\section{Gapped honeycomb bands and band-edge mass of a buckled layer}
\label{app:gapped}

A perpendicular electric field makes the two sublattices of a buckled honeycomb layer inequivalent and opens a gap in its nearest-neighbour bands. This appendix derives the bands, the gap, the effective mass at the band edges and the saddle points, and then evaluates them for a model of buckled silicene.

\subsection{Premises and conventions}

The derivation rests on the following premises.

\begin{enumerate}
\item The atoms of sublattice $A$ lie in the plane $z=+h/2$ and those of sublattice $B$ in the plane $z=-h/2$. Projected onto the $xy$ plane, they form a regular honeycomb whose nearest neighbours are a distance $d$ apart. The full bond length $b$ therefore obeys
\begin{equation}
b^2=d^2+h^2 .
\label{eq:bond}
\end{equation}
\item Each atom carries one orbital, and all orbitals are orthonormal. The Hamiltonian does not act on spin, so spin-orbit coupling is left out and every level is doubly degenerate in spin.
\item The matrix element of the Hamiltonian between nearest neighbours is $-t$, with $t>0$ real and independent of the field. Matrix elements between more distant atoms vanish.
\item Without the field, the on-site energies of $A$ and $B$ are equal and define the zero of energy. A uniform field $F>0$ along $+z$ acts between the two planes. It shifts each on-site energy by the electrostatic energy of an electron at the height of that plane.
\item There is one electron per atom, and the temperature is zero.
\end{enumerate}

The elementary charge is $e>0$, and an electron has charge $-e$. The field $F$ corresponds to the potential $-Fz$, so the electron has the potential energy $U(z)=eFz$. The on-site energies are $U(\pm h/2)=\pm eFh/2$. They are written as $+\Delta/2$ on $A$ and $-\Delta/2$ on $B$, with
\begin{equation}
\Delta=eFh>0 .
\label{eq:delta}
\end{equation}
Here $F$ is the total field between the planes, including any contribution from charge in the layer itself.

\subsection{Lattice and Bloch Hamiltonian}

The projected vectors from an $A$ atom to its three $B$ neighbours are
\begin{equation}
\boldsymbol\delta_1=d\,(0,1),\qquad
\boldsymbol\delta_2=\frac d2\,(\sqrt3,-1),\qquad
\boldsymbol\delta_3=\frac d2\,(-\sqrt3,-1).
\label{eq:neighbours}
\end{equation}
Differences of these vectors connect atoms of the same sublattice. Primitive lattice vectors are thus
\begin{equation}
\mathbf a_1=\boldsymbol\delta_1-\boldsymbol\delta_3=\frac d2(\sqrt3,3),\qquad
\mathbf a_2=\boldsymbol\delta_1-\boldsymbol\delta_2=\frac d2(-\sqrt3,3).
\end{equation}
The conditions $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$ give the reciprocal vectors
\begin{equation}
\mathbf b_1=\frac{2\pi}{3d}(\sqrt3,1),\qquad
\mathbf b_2=\frac{2\pi}{3d}(-\sqrt3,1).
\label{eq:reciprocal}
\end{equation}

For a layer of $N$ unit cells with periodic boundary conditions, the Bloch sums on the two sublattices are
\begin{equation}
|\mathbf k,s\rangle=\frac1{\sqrt N}\sum_{\mathbf r\in s}
e^{i\mathbf k\cdot\mathbf r}\,|s,\mathbf r\rangle ,\qquad s=A,B,
\end{equation}
where $\mathbf r$ is the projected position of an atom and $\mathbf k$ lies in the plane. Because the Hamiltonian commutes with lattice translations, it does not mix inequivalent wave vectors. Its diagonal elements are $\pm\Delta/2$. The off-diagonal element is
\begin{equation}
\langle\mathbf k,A|H|\mathbf k,B\rangle
=\frac1N\sum_{\mathbf r\in A}\sum_{j=1}^{3}
e^{-i\mathbf k\cdot\mathbf r}\,(-t)\,
e^{i\mathbf k\cdot(\mathbf r+\boldsymbol\delta_j)}
=-t f(\mathbf k),
\end{equation}
since each of the $N$ atoms of sublattice $A$ contributes the same sum
\begin{equation}
f(\mathbf k)=\sum_{j=1}^{3}e^{i\mathbf k\cdot\boldsymbol\delta_j}.
\label{eq:f}
\end{equation}
The vertical part of the bonds drops out of the phases because $\mathbf k$ has no $z$ component. The length that enters $f$ is therefore the projected distance $d$, not the bond length $b$. In the basis $(A,B)$ the Bloch Hamiltonian is
\begin{equation}
H(\mathbf k)=\begin{pmatrix}
\Delta/2 & -t f(\mathbf k)\\
-t f^*(\mathbf k) & -\Delta/2
\end{pmatrix}.
\label{eq:H}
\end{equation}

\subsection{Bands}

In the square of Eq.~\eqref{eq:H} the off-diagonal elements cancel, and
\begin{equation}
H(\mathbf k)^2=\left[\frac{\Delta^2}{4}+t^2|f(\mathbf k)|^2\right]
\begin{pmatrix}1&0\\0&1\end{pmatrix}.
\end{equation}
Each eigenvalue is thus plus or minus the square root of the bracket. The trace of $H(\mathbf k)$ vanishes, so the two eigenvalues have opposite signs:
\begin{equation}
E_\pm(\mathbf k)=\pm\sqrt{\frac{\Delta^2}{4}+t^2|f(\mathbf k)|^2}.
\label{eq:bands}
\end{equation}

To evaluate $|f|^2$, introduce the dimensionless coordinates
\begin{equation}
X=\frac{\sqrt3}{2}k_xd,\qquad Y=\frac32k_yd .
\label{eq:XY}
\end{equation}
Taking the phase $e^{i k_y d}$ out of Eq.~\eqref{eq:f} leaves
\begin{equation}
f=e^{ik_yd}\left(1+2e^{-iY}\cos X\right),
\end{equation}
and the squared modulus is
\begin{equation}
|f|^2=1+4\cos^2X+4\cos X\cos Y
=(2\cos X+\cos Y)^2+\sin^2Y .
\label{eq:f2}
\end{equation}
The last form follows from $1=\cos^2Y+\sin^2Y$.

\subsection{Position and size of the gap}

By Eq.~\eqref{eq:bands}, $E_+$ is smallest and $E_-$ is largest where $|f|$ is smallest. Equation~\eqref{eq:f2} is a sum of two squares, so $f$ vanishes if and only if
\begin{equation}
\sin Y=0\quad\text{and}\quad \cos X=-\tfrac12\cos Y .
\label{eq:zeros}
\end{equation}
For $Y$ an even multiple of $\pi$ this requires $X=\pm2\pi/3$ up to multiples of $2\pi$. For $Y$ an odd multiple of $\pi$ it requires $X=\pm\pi/3$ up to multiples of $2\pi$.

In the coordinates $(X,Y)$ the vectors of Eq.~\eqref{eq:reciprocal} become $(\pi,\pi)$ and $(-\pi,\pi)$. Reciprocal lattice vectors are hence the pairs $(n\pi,m\pi)$ with $n$ and $m$ both even or both odd. Shifting a zero with odd $Y/\pi$ by $(\pi,\pi)$ turns it into one with even $Y/\pi$. Every zero is therefore equivalent to one of the two points
\begin{equation}
\mathbf K=\left(\frac{4\pi}{3\sqrt3\,d},0\right),\qquad
\mathbf K'=-\mathbf K .
\label{eq:K}
\end{equation}
These two are inequivalent, because their separation in $X$ is $4\pi/3$, which is not a multiple of $\pi$.

At both points $E_\pm=\pm\Delta/2$. For any two wave vectors $\mathbf k$ and $\mathbf k'$,
\begin{equation}
E_+(\mathbf k)-E_-(\mathbf k')\ge\frac\Delta2+\frac\Delta2=\Delta ,
\end{equation}
with equality when both lie at zeros of $f$. One electron per atom amounts to two electrons per cell, which fill the spin-degenerate lower band at zero temperature. The layer thus has the gap $\Delta$. The gap is direct, since the lower band has its maximum at the same wave vectors $\mathbf K$ and $\mathbf K'$ at which the upper band has its minimum.

At these points the matrix in Eq.~\eqref{eq:H} is diagonal. The state at the conduction-band edge therefore resides on sublattice $A$, and the state at the valence-band edge on sublattice $B$.

\subsection{Expansion about the valleys}

Let $\mathbf k=\tau\mathbf K+\mathbf q$, with $\tau=+1$ for the valley $\mathbf K$ and $\tau=-1$ for $\mathbf K'$. At $\mathbf K$ the phases are $\mathbf K\cdot\boldsymbol\delta_1=0$, $\mathbf K\cdot\boldsymbol\delta_2=2\pi/3$ and $\mathbf K\cdot\boldsymbol\delta_3=-2\pi/3$. The part of $f$ linear in $\mathbf q$ is
\begin{align}
f_1&=i\sum_{j}e^{i\mathbf K\cdot\boldsymbol\delta_j}\,
\mathbf q\cdot\boldsymbol\delta_j\nonumber\\
&=id\left[q_y\left(1-\cos\frac{2\pi}3\right)
+i\sqrt3\,q_x\sin\frac{2\pi}3\right]
=-\frac{3d}{2}(q_x-iq_y).
\label{eq:f1}
\end{align}
The quadratic part follows in the same way:
\begin{equation}
f_2=-\frac12\sum_je^{i\mathbf K\cdot\boldsymbol\delta_j}
(\mathbf q\cdot\boldsymbol\delta_j)^2
=\frac{3d^2}{8}(q_x+iq_y)^2 .
\label{eq:f2nd}
\end{equation}
For the other valley, Eq.~\eqref{eq:f} gives $f(-\mathbf K+\mathbf q)=f^*(\mathbf K-\mathbf q)$. The linear part in valley $\tau$ is thus $-(3d/2)(\tau q_x-iq_y)$.

Define the velocity $v$ by
\begin{equation}
\hbar v=\frac32\,t\,d .
\label{eq:v}
\end{equation}
To first order in $\mathbf q$, Eq.~\eqref{eq:H} then becomes the massive Dirac Hamiltonian
\begin{equation}
H_\tau(\mathbf q)=\hbar v\,(\tau q_x\sigma_x+q_y\sigma_y)
+\frac\Delta2\,\sigma_z ,
\end{equation}
where the Pauli matrices act on the sublattice index. Its eigenvalues are
\begin{equation}
E^{\mathrm D}_\pm(q)=\pm\sqrt{\frac{\Delta^2}{4}+\hbar^2v^2q^2}.
\label{eq:dirac}
\end{equation}

The modulus of the full $f$ also contains the cross term of $f_1$ and $f_2$. With $q_x+iq_y=qe^{i\varphi}$, this term is
\begin{equation}
2\,\mathrm{Re}(f_1^*f_2)=-\frac98\,d^3q^3\cos3\varphi
\end{equation}
at $\mathbf K$. At $\mathbf K'$ the replacement $\mathbf q\to-\mathbf q$ reverses its sign. Therefore
\begin{equation}
|f(\tau\mathbf K+\mathbf q)|^2=\frac94d^2q^2
\left(1-\tau\,\frac{qd}{2}\cos3\varphi\right)+O(q^4).
\label{eq:warp}
\end{equation}
The quadratic term is isotropic. Anisotropy starts at third order, with threefold symmetry and opposite sign in the two valleys.

\subsection{Band-edge mass}

For $\Delta>0$ the square root in Eq.~\eqref{eq:bands} can be expanded in powers of $t^2|f|^2$. Its first term is $t^2|f|^2/\Delta$, and the next is of order $|f|^4$, hence of order $q^4$. Inserting Eqs.~\eqref{eq:v} and~\eqref{eq:warp} gives
\begin{equation}
E_\pm=\pm\left[\frac\Delta2+\frac{\hbar^2v^2q^2}{\Delta}
\left(1-\tau\,\frac{qd}{2}\cos3\varphi\right)+O(q^4)\right].
\label{eq:edge}
\end{equation}
The inverse mass tensor of the upper band is $\hbar^{-2}\,\partial^2E_+/\partial q_i\partial q_j$ at $\mathbf q=0$. The cubic term does not contribute there, so the tensor equals $(2v^2/\Delta)\,\delta_{ij}$. The band-edge mass is isotropic and the same in both valleys:
\begin{equation}
m^*=\frac{\Delta}{2v^2}=\frac{2\hbar^2\Delta}{9t^2d^2}.
\label{eq:mass}
\end{equation}
Since $E_-=-E_+$, holes at the top of the lower band have the same mass $m^*$. With Eqs.~\eqref{eq:bond} and~\eqref{eq:delta}, the mass in terms of field and geometry is
\begin{equation}
m^*=\frac{2\hbar^2eFh}{9t^2(b^2-h^2)} .
\label{eq:massfield}
\end{equation}
At fixed $t$, $b$ and $h$ it is proportional to the field.

The parabola $\Delta/2+\hbar^2q^2/(2m^*)$ lies above the Dirac form~\eqref{eq:dirac} for every $q\neq0$, because
\begin{equation}
\left(\frac\Delta2+\frac{\hbar^2v^2q^2}{\Delta}\right)^2
=\frac{\Delta^2}{4}+\hbar^2v^2q^2+\frac{\hbar^4v^4q^4}{\Delta^2}.
\end{equation}
A natural scale for this departure is the wave number
\begin{equation}
q_c=\frac{\Delta}{2\hbar v},
\label{eq:qc}
\end{equation}
at which the two terms under the root in Eq.~\eqref{eq:dirac} are equal. There the energy above the band edge is $\Delta/4$ for the parabola and $(\sqrt2-1)\Delta/2$ for the Dirac form.

\subsection{Saddle points}

The midpoints between the origin and neighbouring reciprocal lattice points are the $M$ points. One of them is
\begin{equation}
\mathbf M=\frac{\mathbf b_1+\mathbf b_2}{2}=\left(0,\frac{2\pi}{3d}\right),
\end{equation}
which corresponds to $X=0$ and $Y=\pi$. Equation~\eqref{eq:f2} gives $|f(\mathbf M)|^2=1+4-4=1$, so the band energies there are $\pm E_M$ with
\begin{equation}
E_M=\sqrt{\frac{\Delta^2}{4}+t^2}.
\label{eq:EM}
\end{equation}

For $\mathbf k=\mathbf M+\mathbf p$, set $x=\sqrt3\,p_xd/2$ and $y=3p_yd/2$. Then $\cos Y=-\cos y$, and to second order
\begin{equation}
|f|^2=1+4\cos^2x-4\cos x\cos y\simeq1-2x^2+2y^2
=1-\frac32d^2p_x^2+\frac92d^2p_y^2 .
\end{equation}
Expanding the square root in Eq.~\eqref{eq:bands} about $E_M$ yields
\begin{equation}
E_+(\mathbf M+\mathbf p)\simeq E_M+\frac{3t^2d^2}{4E_M}
\left(3p_y^2-p_x^2\right).
\label{eq:saddle}
\end{equation}
The linear terms vanish and the two curvatures have opposite signs. The upper band therefore has a saddle point at $\mathbf M$, and so does the lower band, by $E_-=-E_+$.

A rotation of $\mathbf k$ by $2\pi/3$ permutes the phases in Eq.~\eqref{eq:f} and leaves $f$ unchanged. It carries $\mathbf M$ into $-\mathbf b_1/2$ and then into $-\mathbf b_2/2$, which are equivalent to the two remaining $M$ points. All three are thus saddle points at the energies $\pm E_M$.

\subsection{Illustration: buckled silicene in a perpendicular field}

Consider a model silicene layer with an assumed bond length $b$ of 2.3 \AA, an assumed buckling height $h$ of 0.5 \AA\ and an assumed hopping energy $t$ of 1.5 eV. The field $F$ between the planes is set to 2 V/nm.

Equation~\eqref{eq:bond} gives the projected distance $d=\sqrt{b^2-h^2}$, which is 2.24 \AA. By Eq.~\eqref{eq:delta} the gap is 100 meV. Equation~\eqref{eq:v} yields a value of $\hbar v$ of 0.505 eV\,nm, or a velocity $v$ of 767 km/s.

The band-edge mass from Eq.~\eqref{eq:mass} is 0.0149 free-electron masses, for electrons and for holes. Inserting the full bond length $b$ in place of $d$ would multiply this mass by $d^2/b^2$, which is 0.953.

The wave number $q_c$ of Eq.~\eqref{eq:qc} is 0.0990 nm$^{-1}$. At this wave number the parabola gives an energy of 25.0 meV above the band edge, and the Dirac form gives 20.7 meV. By Eq.~\eqref{eq:EM} the saddle point of the upper band lies at 1.5008 eV, which is 0.833 meV above $t$. These values belong to the model with the assumed parameters.

How far from the valley centre does the parabola with the band-edge mass follow the Dirac form of the upper band? Both energies are plotted from the band edge against $q$, for a field $F$ of 2 V/nm, a bond length $b$ of 2.3 \AA, a buckling height $h$ of 0.5 \AA\ and a hopping energy $t$ of 1.5 eV. The curves merge at small $q$ but are clearly apart at $q_c$, and beyond it the parabola climbs increasingly far above the Dirac form.

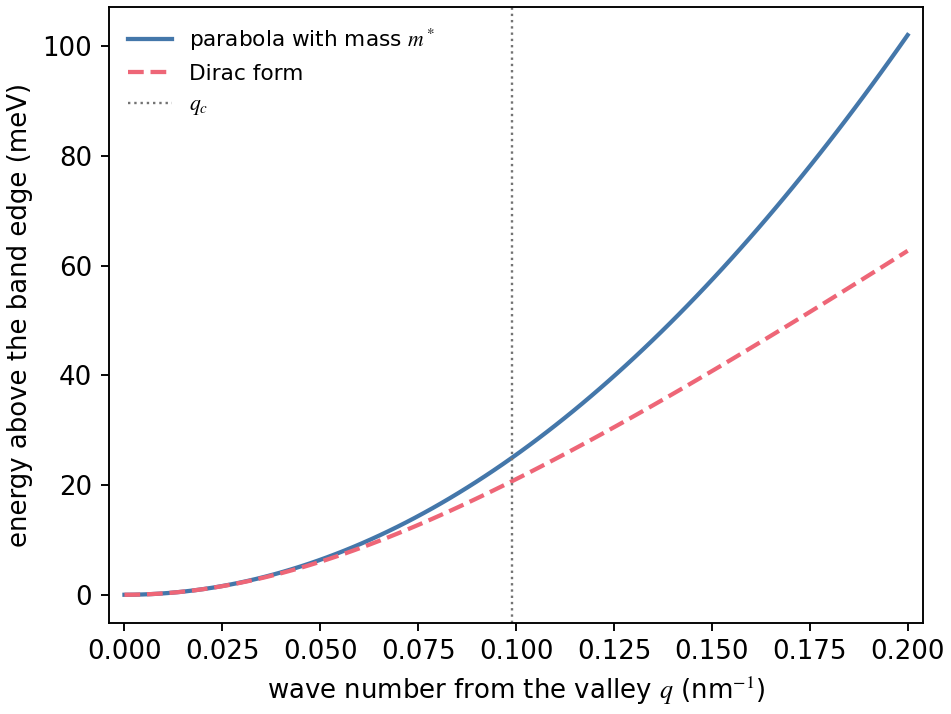

